\section*{Question: Why does vacuum lower the temperature at which carbon reduces an oxide?}

I am working through a model of an oxide film with carbon residue on it. The film is a metal monoxide MO, of the same formula type as NiO. Solid carbon can reduce it to the metal:
\begin{equation}
\mathrm{MO(s)} + \mathrm{C(s)} \rightleftharpoons \mathrm{M(s)} + \mathrm{CO(g)} .
\label{eq:reaction}
\end{equation}
The chamber holds CO at a partial pressure of 0.01 mbar, that is 1 Pa. For the model I have assumed a reaction enthalpy $\Delta H$ of 130 kJ/mol and a standard reaction entropy $\Delta S$ of 180 J/(mol K), both per mole of CO and both independent of temperature. They are not data for NiO.

My notes give the onset temperature as
\begin{equation}
T(p)=\frac{\Delta H}{\Delta S-R\ln(p/p^\circ)} ,
\label{eq:claim}
\end{equation}
and say that $1/T$ therefore rises linearly with $-\ln p$. Where does this come from? I would like two derivations that do not lean on each other, and a list of what each one assumes.

\section*{Answer}

\subsection*{Conventions}

Here $p$ is the partial pressure of CO, $p^\circ$ is the standard pressure of 100000 Pa (1 bar), and $R$ is the gas constant. The onset is the temperature at which reaction \eqref{eq:reaction} is in equilibrium at the given $p$. All molar quantities refer to one mole of CO formed. For an oxide $\mathrm{MO}_x$ the same algebra holds with $1/x$ mole of oxide and $1/x$ mole of metal in place of one mole of each.

Both routes share these premises:
\begin{itemize}
\item MO, M and C are separate, pure condensed phases. The residue counts as bulk carbon.
\item CO is an ideal gas.
\item The volumes of the condensed phases are set to zero wherever a pressure acts on them.
\item $\Delta H$ is positive and does not depend on temperature.
\end{itemize}

The last premise also fixes $\Delta S$. At constant pressure, let $\Delta C_p$ be the heat capacity of M and CO minus that of MO and C. Then
\begin{equation}
\frac{d\Delta H}{dT}=\Delta C_p ,\qquad \frac{d\Delta S}{dT}=\frac{\Delta C_p}{T} .
\label{eq:kirchhoff}
\end{equation}
A constant $\Delta H$ means $\Delta C_p=0$, and this makes $\Delta S$ constant too.

\subsection*{Route 1: the Gibbs energy of reaction}

Let the solids be in contact with a large gas volume at fixed temperature and total pressure. The volume is so large that the reaction leaves $p$ unchanged. If the reaction advances by $d\xi$ moles, the Gibbs energy of solids and gas changes by
\begin{equation}
dG=\left(\mu_{\mathrm{M}}+\mu_{\mathrm{CO}}-\mu_{\mathrm{MO}}-\mu_{\mathrm{C}}\right)d\xi\equiv\Delta G\,d\xi .
\label{eq:dG}
\end{equation}
At fixed temperature and total pressure a spontaneous change lowers $G$. Reduction therefore runs if $\Delta G<0$, the reverse reaction runs if $\Delta G>0$, and equilibrium requires $\Delta G=0$.

The next step is the pressure dependence of each chemical potential. At fixed temperature, the chemical potential of a pure substance obeys $d\mu=V_{\mathrm m}\,dp$, where $V_{\mathrm m}$ is its molar volume. For the three condensed phases $V_{\mathrm m}$ is set to zero, so their chemical potentials keep their standard values. For CO, $V_{\mathrm m}=RT/p$, and integration from the standard pressure gives
\begin{equation}
\mu_{\mathrm{CO}}(T,p)=\mu^\circ_{\mathrm{CO}}(T)+\int_{p^\circ}^{p}\frac{RT}{p'}\,dp'
=\mu^\circ_{\mathrm{CO}}(T)+RT\ln\frac{p}{p^\circ} .
\label{eq:mu}
\end{equation}
In an ideal gas mixture the same expression holds with $p$ as the partial pressure of CO.

The standard parts of the four chemical potentials combine to the standard Gibbs energy of reaction, $\Delta H-T\Delta S$. Inserting this and \eqref{eq:mu} into \eqref{eq:dG} gives
\begin{equation}
\Delta G(T,p)=\Delta H-T\Delta S+RT\ln\frac{p}{p^\circ}
=\Delta H-T\left[\Delta S-R\ln\frac{p}{p^\circ}\right] .
\label{eq:DG}
\end{equation}

The bracket is the reaction entropy at the actual CO pressure. Lowering $p$ raises it, because a mole of ideal gas has more entropy at lower pressure. Let the bracket be positive. Then $\Delta G$ starts from $\Delta H>0$ at low temperature and falls linearly as $T$ rises. It crosses zero once, at
\begin{equation}
T(p)=\frac{\Delta H}{\Delta S-R\ln(p/p^\circ)} ,
\label{eq:T1}
\end{equation}
which is the formula in your notes. Below this temperature $\Delta G>0$ and the oxide is stable against carbon with respect to reaction \eqref{eq:reaction}. Above it $\Delta G<0$ and reduction runs.

How does a lower CO pressure move the temperature at which $\Delta G$ changes sign? The plot shows $\Delta G(T,p)$ from \eqref{eq:DG} at $p^\circ$ and at 1 Pa of CO, with the assumed $\Delta H$ of 130 kJ/mol and $\Delta S$ of 180 J/(mol K) held fixed. Both lines start from $\Delta H$, but the one for the lower pressure falls more steeply and crosses zero at 471 K instead of 722 K.

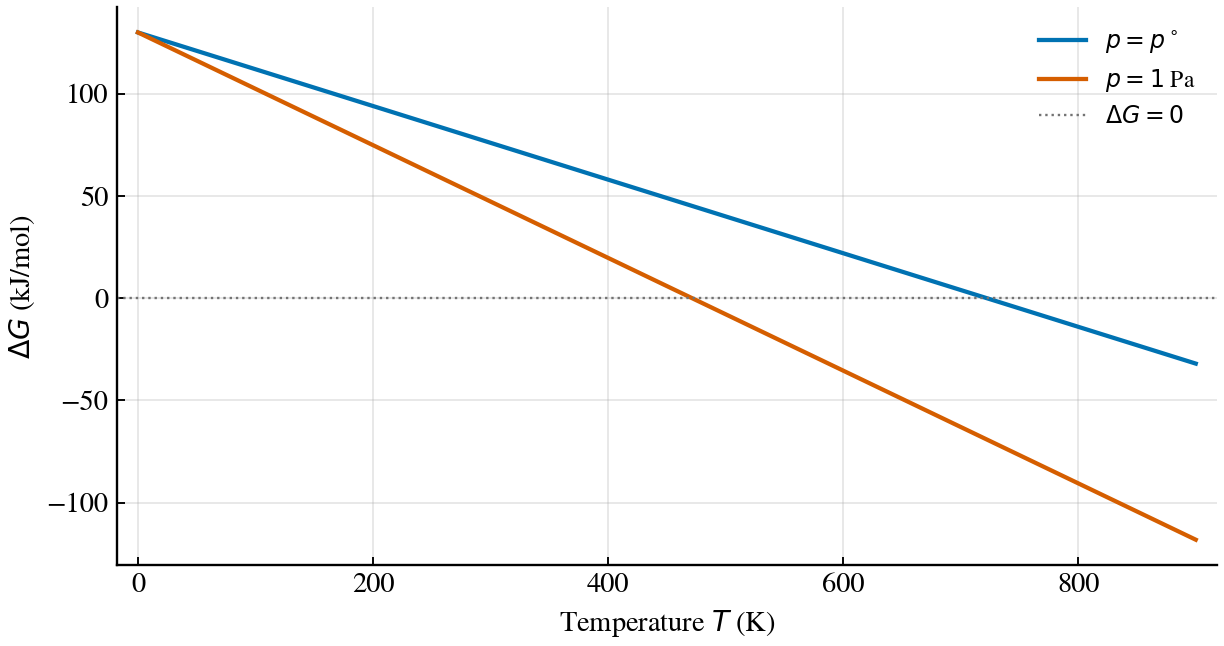

Taking the reciprocal gives the linear form
\begin{equation}
\frac{1}{T}=\frac{\Delta S}{\Delta H}+\frac{R}{\Delta H}\left(-\ln\frac{p}{p^\circ}\right) .
\label{eq:line}
\end{equation}
Plotted against $-\ln(p/p^\circ)$, the reciprocal onset temperature is a straight line with slope $R/\Delta H$ and intercept $\Delta S/\Delta H$. The slope is positive because $\Delta H$ is positive.

\subsection*{Route 2: a heat engine that runs on the reaction}

This route uses no Gibbs energy and no chemical potential. It takes the reaction around a reversible cycle, counts heat and work, and applies Carnot's theorem.

Let $T_0$ be the temperature at which the reaction is in equilibrium with pure CO at $p^\circ$, and let $T$ be the equilibrium temperature at pressure $p$. The task is to relate the two. Put one mole each of MO and C in a cylinder with a piston, and provide heat reservoirs at $T_0$ and $T$. Provide also a regenerator, which is a row of heat stores at closely spaced temperatures between $T_0$ and $T$.

The cycle has five steps. Work $w$ is counted as positive when the system delivers it.

\begin{enumerate}
\item \textbf{Reduction at $T_0$ and $p^\circ$.} One mole of CO forms and pushes the piston back. The reaction is at equilibrium, so an infinitesimal change of piston pressure can drive it either way, and the step is reversible. At constant pressure the heat absorbed is the enthalpy change, $\Delta H$, and it comes from the reservoir at $T_0$. The work is $w_1=p^\circ V_{\mathrm{CO}}=RT_0$.

\item \textbf{Cooling of the products.} The gas is separated from the metal so that they cannot react. Both are taken from $T_0$ to $T$ at $p^\circ$, and they exchange heat with the regenerator. The gas volume changes from $RT_0/p^\circ$ to $RT/p^\circ$, so $w_2=R(T-T_0)$.

\item \textbf{Expansion of the gas at $T$.} The CO, still apart from the metal, goes from $p^\circ$ to $p$ in contact with the reservoir at $T$. The work is
\begin{equation}
w_3=\int_{RT/p^\circ}^{RT/p}\frac{RT}{V}\,dV=RT\ln\frac{p^\circ}{p} .
\label{eq:w3}
\end{equation}
The energy of an ideal gas does not change at constant temperature, so the gas absorbs an equal amount of heat from this reservoir.

\item \textbf{Reoxidation at $T$ and $p$.} Metal and gas are brought together again at their equilibrium pressure, and the reaction is run backwards to MO and C. The enthalpy of an ideal gas does not depend on pressure, and the condensed volumes are set to zero, so the heat absorbed is $-\Delta H$. The piston does the work $pV_{\mathrm{CO}}=RT$ on the system, so $w_4=-RT$.

\item \textbf{Heating of the reactants.} MO and C are held apart and taken from $T$ back to $T_0$ with heat from the regenerator. Their pressure is reset to $p^\circ$. With condensed volumes set to zero, $w_5=0$.
\end{enumerate}

The regenerator must end as it began. In a temperature interval $dT$ it exchanges heat with M and CO in step 2 and with MO and C in step 5, in opposite directions. The two amounts are equal because $\Delta C_p=0$ by \eqref{eq:kirchhoff}. Each store is therefore restored after a full cycle, and the reservoirs at $T_0$ and $T$ are the two bodies that have exchanged net heat.

The total work is
\begin{equation}
W=RT_0+R(T-T_0)+RT\ln\frac{p^\circ}{p}-RT=RT\ln\frac{p^\circ}{p} .
\label{eq:W}
\end{equation}
The heat count agrees with this. The system absorbs $Q_0=\Delta H$ at $T_0$ and $Q_T=RT\ln(p^\circ/p)-\Delta H$ at $T$, and $Q_0+Q_T=W$, as the first law demands.

Carnot's theorem states that a reversible engine between two reservoirs delivers $W=Q_0(1-T/T_0)$. With $Q_0=\Delta H$ and \eqref{eq:W} this becomes
\begin{equation}
RT\ln\frac{p^\circ}{p}=\Delta H\left(1-\frac{T}{T_0}\right) .
\label{eq:carnot}
\end{equation}
Division by $T\,\Delta H$ gives
\begin{equation}
\frac{1}{T}=\frac{1}{T_0}+\frac{R}{\Delta H}\ln\frac{p^\circ}{p} .
\label{eq:line2}
\end{equation}
This is the straight line again, now fixed by one known point, $(T_0,p^\circ)$, and by the heat of reaction.

To reach the form in your notes, $T_0$ must be expressed through $\Delta S$. Step 1 is reversible and isothermal, and it takes place at the standard pressure. By the definition of entropy,
\begin{equation}
\Delta S=\frac{\Delta H}{T_0} .
\label{eq:T0}
\end{equation}
Inserting $1/T_0=\Delta S/\Delta H$ into \eqref{eq:line2} and taking the reciprocal gives \eqref{eq:T1}.

It remains to show on which side of the line reduction runs. Hold the temperature at $T$, where the equilibrium pressure is $p$, and let the chamber hold CO at a lower pressure $p'$. Suppose that the metal reoxidised by itself at $p'$. Then one could reduce the oxide reversibly at $p$, expand the gas to $p'$, and let it react back. The work delivered would be
\begin{equation}
RT+RT\ln\frac{p}{p'}-RT=RT\ln\frac{p}{p'}>0 ,
\label{eq:kelvin}
\end{equation}
drawn from a single reservoir in a closed cycle. The second law forbids this, so at $p'<p$ the reaction can run spontaneously only towards the metal. By \eqref{eq:line2} the equilibrium pressure rises with temperature. At a fixed chamber pressure, the side above the onset temperature is thus the side of reduction.

\subsection*{Your numbers}

For the assumed $\Delta H$ and $\Delta S$, the onset at $p^\circ$ is $T_0=\Delta H/\Delta S$, or 722 K. At 1 Pa of CO, formula \eqref{eq:T1} gives 471 K. The vacuum lowers the onset of the model by 251 K.

This lowering also has a closed form. Subtracting \eqref{eq:T1} from $T_0$ gives
\begin{equation}
T_0-T=T_0\,\frac{R\ln(p^\circ/p)}{\Delta S+R\ln(p^\circ/p)} .
\label{eq:lowering}
\end{equation}
The fraction on the right is 0.347 here. By \eqref{eq:carnot} it is also the efficiency of the engine in Route 2, which would deliver 45.1 kJ of work per mole of CO from 130 kJ of heat taken in at $T_0$.

The table follows the model down in steps of one decade of pressure.

\begin{center}
\begin{tabular}{ccc}
$p/p^\circ$ & $T$ (K) & $10^3\,\mathrm{K}/T$ \\
\hline
$1$ & 722 & 1.385 \\
$10^{-1}$ & 653 & 1.532 \\
$10^{-2}$ & 596 & 1.679 \\
$10^{-3}$ & 548 & 1.826 \\
$10^{-4}$ & 507 & 1.974 \\
$10^{-5}$ & 471 & 2.121 \\
\end{tabular}
\end{center}

The last column grows by the same amount per decade, $10^3\,\mathrm{K}\times R\ln 10/\Delta H$, which is 0.147. The temperature itself falls by less with each further decade, because equal steps in $1/T$ are smaller steps in $T$ when $T$ is lower. Differentiating \eqref{eq:T1} shows the same:
\begin{equation}
\frac{dT}{d\ln p}=\frac{RT^2}{\Delta H} .
\label{eq:slope}
\end{equation}

\subsection*{What each route assumes}

Both routes rest on the four shared premises listed at the start. They differ in the rest.

\textbf{Route 1} assumes:
\begin{itemize}
\item A spontaneous change at fixed temperature and total pressure lowers the Gibbs energy.
\item The standard enthalpy and entropy of reaction are both known. The condition $\Delta G=0$ needs their values at the onset temperature itself. Their constancy turns this condition into an explicit formula for $T$ and makes the plot of $1/T$ straight.
\item The bracket $\Delta S-R\ln(p/p^\circ)$ is positive. For $\Delta S>0$ this holds at every $p\le p^\circ$.
\item Other gases may be present, provided that the mixture is ideal and $p$ is the partial pressure of CO.
\end{itemize}

\textbf{Route 2} assumes:
\begin{itemize}
\item Carnot's theorem holds for the reversible cycle, and the second law forbids a cycle that turns heat from a single reservoir into work.
\item One equilibrium point is known. With the point $(T_0,p^\circ)$ this requires $\Delta S>0$, since \eqref{eq:T0} must give a positive temperature. Any other known equilibrium point can replace it in \eqref{eq:line2}.
\item $\Delta C_p=0$ over the whole interval between $T$ and $T_0$. Otherwise the regenerator is not restored, and the engine no longer works between two reservoirs.
\item The gas in the cylinder is pure CO, so that the piston pressure equals $p$.
\end{itemize}

Route 1 therefore obtains the line from its intercept and slope, through $\Delta S$ and $\Delta H$. Route 2 obtains it from one point and the slope, through $T_0$ and $\Delta H$. Equation \eqref{eq:T0} is the link that makes the two lines the same.